# Reusing CI coefficients under a Jastrow factor

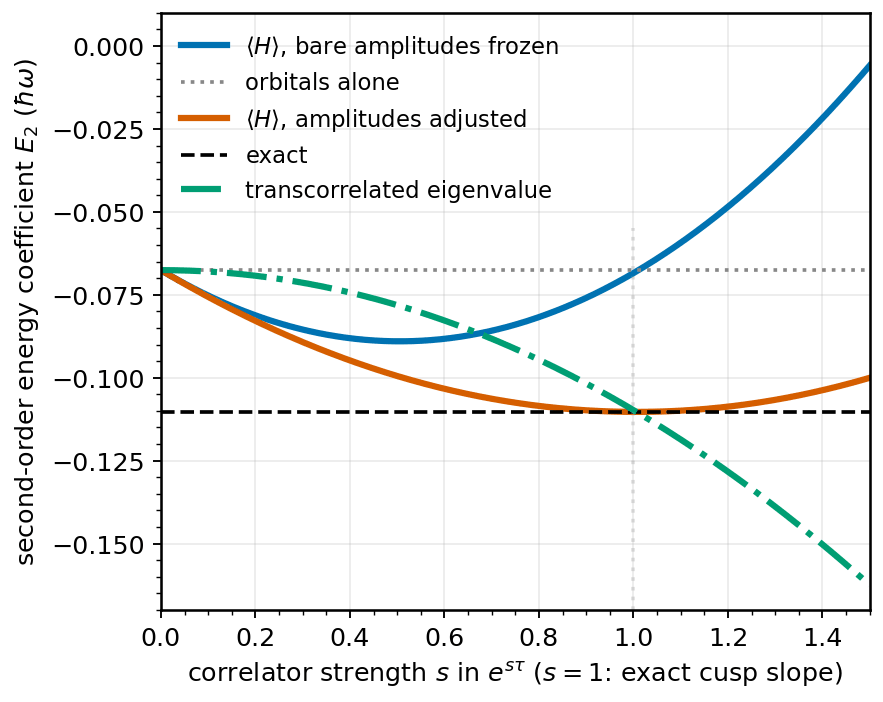

Multideterminant trial functions for quantum Monte Carlo are often assembled in two steps: take the coefficients from a configuration-interaction calculation, then multiply by a Jastrow factor. Whether those coefficients need reoptimizing depends on how much of the correlator the orbital space can already represent. That amount isn't plotted here, but the curves determine it.

The model is two opposite-spin electrons in a one-dimensional harmonic trap with contact repulsion $g$, treated to second order in $g$ with six oscillator orbitals. The correlator is $\tau=gt$. Let $t_k$ be the component of $t\Phi_0$ on the excited state $k$ of the noninteracting Hamiltonian, $\Phi_0$ its ground state and $\Delta_k$ the excitation energy. Define

$$K_\mathrm{in}=\sum_{k\,\mathrm{inside}}\Delta_k t_k^2,\qquad K_\mathrm{out}=\sum_{k\,\mathrm{outside}}\Delta_k t_k^2,$$

where "inside" means within the orbital space.

**From heights.** Keeping the bare amplitudes leaves an error $s\,t_k$ in each inside component, so the blue curve lies above the orange one by $K_\mathrm{in}s^2$. Measure that gap at the right edge, where it is widest, and divide by $1.5^2=2.25$. The teal curve supplies the other half: it falls below the dotted line by $K_\mathrm{out}s^2$. At the same edge the drop is about 0.095, so $K_\mathrm{out}\approx0.042\,\hbar\omega$.

**From positions.** Both solid curves are parabolas with the same initial slope. Their curvatures are proportional to $K_\mathrm{in}+K_\mathrm{out}$ (blue) and $K_\mathrm{out}$ (orange), so their minima obey

$$\frac{s_\mathrm{blue}}{s_\mathrm{orange}}=\frac{K_\mathrm{out}}{K_\mathrm{in}+K_\mathrm{out}}.$$

Read the two minima off the horizontal axis. Their ratio gives the outside share without any energy being read, and it should agree with the two heights.

The same ratio also compares the depths of the two wells below the dotted line. It is therefore the fraction of the available energy gain that survives when only the Jastrow strength is optimized.

This matters for diagnosis. With frozen coefficients, energy minimization weakens the correlator to limit the damage inside the orbital space, and the cusp slope is sacrificed along the way. An optimized Jastrow that falls well short of the cusp condition may thus be reporting stale determinant coefficients, not a poor functional form.

Enlarging the orbital space makes the conflict sharper. For a fixed correlator, adding oscillator orbitals moves weight from $K_\mathrm{out}$ to $K_\mathrm{in}$ while their sum stays constant. If the orange minimum remains near the cusp value, the blue one must move left: the better the imported CI expansion, the weaker the Jastrow factor it will tolerate.